# Grading the capacitances of a transistor stack

A shunt switch ties a signal line to ground through $N$ transistors in series. When they are off, the line voltage divides among them, and the device with the largest share sets the permitted amplitude. I want the capacitances that make the shares equal, and their cost in loading and on-resistance.

**Conventions and premises.** I number the nodes $0,1,\dots,N$ from the grounded end, with $N\ge2$. Device $k$ lies between nodes $k-1$ and $k$. Voltages are peak phasors with time factor $e^{\mathrm{j}\omega t}$. Node $k$ has voltage $V_k$, with $V_0=0$ and $V_N=V$ real and positive, and the drop across device $k$ is $u_k=V_k-V_{k-1}$. Each internal node, $k=1,\dots,N-1$, has the same capacitance $C_p>0$ to ground. The circuit is lumped and linear, with no inductance and no coupling between nodes that are not neighbours. I count any capacitance from node $N$ directly to ground as part of the line.

## Problem 1. One off transistor

*An off field-effect transistor has constant capacitances $C_{gs}=C_{gd}=C_g$ and $C_{ds}$. Source and drain are at zero dc potential. The gate is biased at $V_G$, below the threshold $V_T$, through a resistor treated as an open circuit at the signal frequency, and it has no capacitance to ground. Find the capacitance between drain and source and the largest drop for which the device stays off.*

**Solution.** No signal current leaves the gate through its bias resistor, so the signal voltages of gate, source and drain obey

$$C_g(v_g-v_s)+C_g(v_g-v_d)=0 .$$

Hence $v_g=(v_s+v_d)/2$: the gate follows the midpoint. The two gate capacitances act in series, in parallel with $C_{ds}$, and the device is a two-terminal capacitor of value

$$C=C_{ds}+\tfrac12C_g .$$

For a drop $u\cos\omega t$ from drain to source, the instantaneous gate–source voltage is $V_G+\tfrac12u\cos\omega t$ and the gate–drain voltage is $V_G-\tfrac12u\cos\omega t$. I count the device as off while neither exceeds $V_T$. Each peaks at $V_G+|u|/2$, so the condition is

$$|u|\le u_{\max}=2(V_T-V_G). \tag{1}$$

I assume that breakdown sets no lower limit than this, and that all devices share the same $V_T$ and $V_G$.

## Problem 2. The node equations

*Give device $k$ the capacitance $C_k>0$. Write the equations for the internal nodes, show that they have one solution, and bound the amplitude that any such stack can hold.*

**Solution.** The current that comes down through device $k+1$ divides at node $k$ between device $k$ and the capacitance to ground. Kirchhoff's current law, divided by the common factor $\mathrm{j}\omega$, gives

$$C_{k+1}u_{k+1}=C_ku_k+C_pV_k ,\qquad k=1,\dots,N-1. \tag{2}$$

In terms of node voltages this reads

$$(C_k+C_{k+1}+C_p)V_k-C_kV_{k-1}-C_{k+1}V_{k+1}=0. \tag{3}$$

The frequency has dropped out, so the division of the voltage does not depend on it.

For uniqueness I take the difference $d_k$ of two solutions. It satisfies (3) with $d_0=d_N=0$. I multiply equation $k$ by $d_k^*$, sum over the internal nodes and collect the terms of each capacitor:

$$\sum_{k=1}^{N}C_k|d_k-d_{k-1}|^2+C_p\sum_{k=1}^{N-1}|d_k|^2=0. \tag{4}$$

No term is negative, so every $d_k$ vanishes. A square linear system whose homogeneous form has no nonzero solution has one solution for each $V$. Any set of voltages that I find to satisfy (3) and the end conditions is therefore the actual one.

The drops add up to $V$, so the largest is at least $V/N$. With (1), a stack of $N$ devices that stays off must have

$$V\le Nu_{\max}, \tag{5}$$

and reaching this bound requires all drops to be equal.

## Problem 3. Identical devices

*Let all $C_k=C$. Find the drops, and the amplitude that the stack can hold as $N$ grows.*

**Solution.** Equation (3) becomes

$$V_{k+1}+V_{k-1}=\left(2+\frac{C_p}{C}\right)V_k .$$

The trial solutions $e^{\pm k\theta}$ satisfy it when $2\cosh\theta=2+C_p/C$, that is, when

$$2\sinh\frac{\theta}{2}=\sqrt{\frac{C_p}{C}},\qquad \theta>0. \tag{6}$$

The combination that vanishes at node 0 and equals $V$ at node $N$ is

$$V_k=V\,\frac{\sinh k\theta}{\sinh N\theta},\qquad u_k=2V\,\frac{\sinh(\theta/2)\,\cosh\left[(k-\tfrac12)\theta\right]}{\sinh N\theta}. \tag{7}$$

The drop increases with $k$, so the device next to the line reaches $u_{\max}$ first. Its share of the voltage is

$$s_N=\frac{u_N}{V}=1-\frac{\sinh(N-1)\theta}{\sinh N\theta}=1-\cosh\theta+\sinh\theta\,\coth N\theta , \tag{8}$$

and the stack holds amplitudes up to $u_{\max}/s_N$.

As $N$ grows, $\coth N\theta$ falls towards 1, and $s_N$ falls towards $1-e^{-\theta}$. Whatever the number of devices, the permitted amplitude stays below the ceiling

$$V_\infty=\frac{u_{\max}}{1-e^{-\theta}}. \tag{9}$$

I also need the dependence on $C$ at fixed $N$. The logarithmic derivative of $\sinh(N-1)\theta/\sinh N\theta$ with respect to $\theta$ is $(N-1)\coth(N-1)\theta-N\coth N\theta$. It is negative, because $y\coth y$ increases for $y>0$. Thus $s_N$ increases with $\theta$. Enlarging all devices together lowers $\theta$ and brings $s_N$ down towards $1/N$, but by (7) the drops remain unequal at any finite $C$.

## Problem 4. The grading

*(a) Find the capacitances $C_k$ that make all drops equal. (b) Put a conductance $G_k$ across each device and find what equal sharing then requires.*

**Solution.** (a) Equal sharing means $u_k=V/N$ and $V_k=kV/N$. I insert these into (2) and cancel $V/N$:

$$C_{k+1}-C_k=kC_p. \tag{10}$$

The step grows with $k$ because node $k$ stands at $k$ times the common drop, and its capacitance to ground draws current in proportion. Adding the steps from device 1 up to device $k$ gives

$$C_k=C_1+C_p\sum_{m=1}^{k-1}m ,$$

and therefore

$$\boxed{\,C_k=C_1+C_p\,\frac{k(k-1)}{2}\,}\qquad k=1,\dots,N. \tag{11}$$

This shows that (11) is necessary. Conversely, if the capacitances obey (11), the voltages $V_k=kV/N$ satisfy (2) and both end conditions, and by Problem 2 they are the solution. So (11) is also sufficient, and the graded stack reaches the bound (5).

The capacitance $C_1>0$ remains free. Since $N$ does not appear in (11), I can lengthen a graded stack by adding the next device at the line end and leave the others as they are. Each such device raises the permitted amplitude by $u_{\max}$, with no ceiling like (9).

(b) With admittances $Y_k=G_k+\mathrm{j}\omega C_k$, the current law reads

$$Y_{k+1}u_{k+1}=Y_ku_k+\mathrm{j}\omega C_pV_k .$$

Equal drops require $Y_{k+1}-Y_k=\mathrm{j}\omega kC_p$. The imaginary part is (10) again, and the real part is $G_{k+1}=G_k$. The uniqueness argument still works for $\omega>0$, since the imaginary part of the corresponding sum is $\omega$ times the left side of (4). Equal resistors across the devices thus preserve the equal sharing of a stack graded by (11). From here on I set $G_k=0$.

## Problem 5. What the line sees

*(a) Find the input capacitance of the graded stack and check it against the stored energy. (b) Find the transmission past a shunt stack placed between a source and a load of real impedance $Z_0$, in the off and on states.*

**Solution.** (a) All the current from the line enters through device $N$, so $C_{\rm in}=C_Nu_N/V$. For identical devices this is $Cs_N$. For the graded stack it is

$$C_{\rm in}=\frac{C_N}{N}=\frac{C_1}{N}+\frac{(N-1)C_p}{2}. \tag{12}$$

For the check I need the sum of (11):

$$\sum_{k=1}^NC_k=NC_1+\frac{N(N^2-1)}{6}\,C_p. \tag{13}$$

Twice the peak stored energy, divided by $V^2$, is then

$$\frac{1}{N^2}\left[\sum_{k=1}^NC_k+C_p\sum_{k=1}^{N-1}k^2\right]=\frac{C_1}{N}+\frac{(N-1)\left[(N+1)+(2N-1)\right]}{6N}\,C_p ,$$

which reduces to (12).

The first term of (12) falls with $N$ and the second rises. The inequality of the arithmetic and geometric means, applied to $C_1/N$ and $NC_p/2$, gives

$$C_{\rm in}\ge\sqrt{2C_1C_p}-\tfrac12C_p .$$

At fixed $C_1$ and $C_p$, lengthening a graded stack cannot bring its loading below this value.

(b) A source of open-circuit voltage $V_s$ and impedance $Z_0$ drives the load $Z_0$ in parallel with the stack admittance $Y$. The load voltage is $V_s/(2+YZ_0)$, against $V_s/2$ without the stack, so

$$S_{21}=\frac{2}{2+YZ_0}.$$

In the off state $Y=\mathrm{j}\omega C_{\rm in}$. I model the on state as a chain of resistors with total resistance $R_{\rm on}$ and no capacitances, so that $Y=1/R_{\rm on}$. The attenuation $-20\log_{10}|S_{21}|$, in decibels, is the insertion loss $L_{\rm off}$ in the first case and the isolation $L_{\rm on}$ in the second:

$$L_{\rm off}=10\log_{10}\left[1+\left(\frac{\omega C_{\rm in}Z_0}{2}\right)^2\right],\qquad L_{\rm on}=20\log_{10}\left(1+\frac{Z_0}{2R_{\rm on}}\right). \tag{14}$$

## Problem 6. Two ways to build the grading

*A device of gate width $w$ has off-capacitance $c_ww$ and on-resistance $r_w/w$. Take $C_p$ to be independent of the widths. Compare grading by width with grading by added capacitors, at the same bottom width $w_1$.*

**Solution.** In both cases $C_1=c_ww_1$. To grade by width I choose $w_k=C_k/c_w$, with $C_k$ from (11). The total gate width is then (13) divided by $c_w$, and

$$R_{\rm on}^{\rm width}=r_wc_w\sum_{k=1}^N\frac1{C_k}. \tag{15}$$

Alternatively, I keep every transistor at width $w_1$ and place a capacitor $C_pk(k-1)/2$ across device $k$. By (13) the added capacitors total $C_pN(N^2-1)/6$, and

$$R_{\rm on}^{\rm cap}=\frac{Nr_w}{w_1}=r_wc_w\,\frac{N}{C_1}. \tag{16}$$

The two stacks have the same $C_k$, and hence the same drops and input capacitance. Since $C_k>C_1$ for $k\ge2$, the resistance (15) is smaller than (16). Grading by width gives more isolation and uses more gate width.

## Problem 7. A GaAs pHEMT shunt stack at 2 GHz

*A shunt stack of GaAs pseudomorphic high-electron-mobility transistors (pHEMTs) must stay off at a line amplitude of 30 V and a frequency of 2 GHz, with $Z_0$ = 50 Ω. The model device has the assumed parameters $V_T$ = −1 V, $V_G$ = −3 V, $c_w$ = 0.3 pF/mm and $r_w$ = 1.5 Ω mm, and the assumed bottom width is $w_1$ = 1 mm. Model each internal node, for its capacitance to ground, as an isolated conducting disc of assumed radius $a$ = 40 µm on an insulating GaAs half-space, with air above and ground far away.*

*(a) Find $C_p$ and the least number of devices. (b) Try identical devices. (c) Grade the stack. (d) Test the graded stack against an assumed error of ±10 percent in $C_p$. (e) Compare the designs.*

**Solution.** (a) A conducting disc in vacuum has capacitance $8\varepsilon_0a$, with half the charge on each face. In the plane of the disc, outside its rim, the normal field vanishes by symmetry. The same potential therefore meets the interface conditions when a dielectric fills the lower half-space, and the charge on the lower face is multiplied by $\varepsilon_r$. Treating air as vacuum, I get

$$C_p=4\varepsilon_0(1+\varepsilon_r)\,a .$$

For GaAs I use the compiled static dielectric constant $\varepsilon_r$ = 12.87 (300 K, listed by Rakita 2019), and I assume that it applies at the signal frequency. This gives $C_p$ = 19.6 fF, against $C_1$ = 300 fF. These and all the following numbers belong to the model with its assumed parameters.

Equation (1) gives $u_{\max}$ = 4 V. The ratio $V/u_{\max}$ is 7.50, so by (5) the least number of devices is $N$ = 8.

(b) With all devices of width $w_1$, the ratio $C_p/C$ is 0.0655, and (6) gives $\theta$ = 0.255. By (8), the top device of eight takes 23.4 percent of the line voltage, or 7.02 V, which exceeds $u_{\max}$. This stack holds 17.1 V. The ceiling (9) is 17.8 V, still below the required amplitude, so no number of these identical devices meets the specification.

Eight identical devices can meet it if I widen them all. Solving $s_N=u_{\max}/V$ gives $\theta$ = 0.0623, and (6) then gives $C$ = 5.06 pF. Because $s_N$ increases with $\theta$, each device must be at least 16.9 mm wide.

(c) I keep eight devices and apply (11). The table lists the capacitances and the widths that realize them. Solving (3) with these capacitances returns 3.75 V across every device, which is below $u_{\max}$. The column for identical devices shows the drops (7) at width $w_1$, and the last two columns belong to part (d).

| $k$ | $C_k$ (fF) | $w_k$ (mm) | $u_k$, identical (V) | $u_k$, graded (V) | $u_k$, $C_p$ high (V) | $u_k$, $C_p$ low (V) |
|---|---|---|---|---|---|---|
| 1 | 300 | 1 | 2.04 | 3.75 | 3.62 | 3.89 |
| 2 | 320 | 1.07 | 2.18 | 3.75 | 3.64 | 3.87 |
| 3 | 359 | 1.20 | 2.45 | 3.75 | 3.68 | 3.83 |
| 4 | 418 | 1.39 | 2.89 | 3.75 | 3.72 | 3.78 |
| 5 | 496 | 1.65 | 3.52 | 3.75 | 3.77 | 3.73 |
| 6 | 595 | 1.98 | 4.37 | 3.75 | 3.82 | 3.68 |
| 7 | 713 | 2.38 | 5.52 | 3.75 | 3.86 | 3.64 |
| 8 | 850 | 2.83 | 7.02 | 3.75 | 3.90 | 3.60 |

If I build the same grading with added capacitors, they total 1.65 pF.

(d) I hold the $C_k$ at their design values and solve (3) again with $C_p$ changed at every internal node. With $C_p$ high by 10 percent, the largest drop is on the top device and equals 3.90 V. With $C_p$ low by the same amount, it is on the bottom device and equals 3.89 V. Both are below $u_{\max}$, so the stack stays off in both cases.

(e) The amplitude limit is $u_{\max}/s_N$ for identical devices and $Nu_{\max}$ for the graded stacks. The other entries follow from Problems 5 and 6, with eight devices and the same $C_p$ in every design.

| Design | Total gate width (mm) | Amplitude limit (V) | $C_{\rm in}$ (fF) | $L_{\rm off}$ (dB) | $R_{\rm on}$ (Ω) | $L_{\rm on}$ (dB) |
|---|---|---|---|---|---|---|
| Identical, width $w_1$ | 8 | 17.1 | 70.2 | 0.0021 | 12 | 9.78 |
| Identical, widened | 135 | 30 | 674 | 0.19 | 0.712 | 31.2 |
| Graded by capacitors | 8 | 32 | 106 | 0.0048 | 12 | 9.78 |
| Graded by width | 13.5 | 32 | 106 | 0.0048 | 8.06 | 12.3 |

The widened identical stack has the highest isolation of the four. It needs 9.99 times the gate width of the stack graded by width, and it loads the line with 6.35 times the capacitance.

A graded stack gains $u_{\max}$ = 4 V with every added device, whereas identical devices of width $w_1$ level off at $V_\infty$ = 17.8 V, short of the required 30 V. The figure shows the permitted amplitude against $N$, drawn as a continuous variable, with $C_p$ = 19.6 fF throughout. Identical devices widened to 16.9 mm just meet the requirement at $N$ = 8, but they too fall further below the graded line as the stack grows.

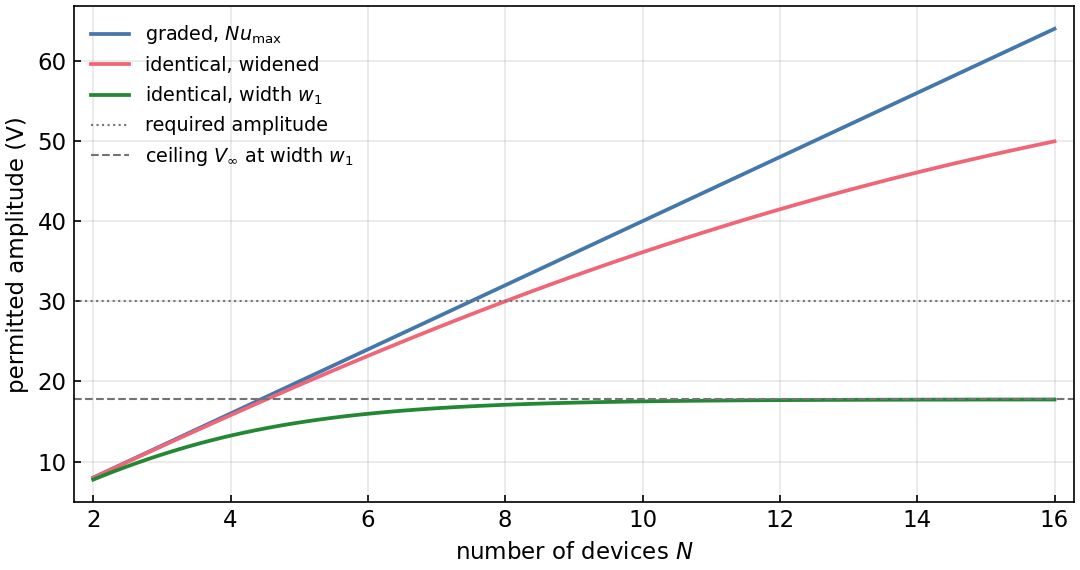

A line amplitude $V$ delivers the power $V^2/(2Z_0)$ to the load, so grading multiplies the permitted power of the original eight devices by $(Ns_N)^2$ = 3.51. In this model of the GaAs stack at 2 GHz, the grading (11) raises that power from 2.92 W to 10.2 W, while the insertion loss rises from 0.0021 dB to 0.0048 dB.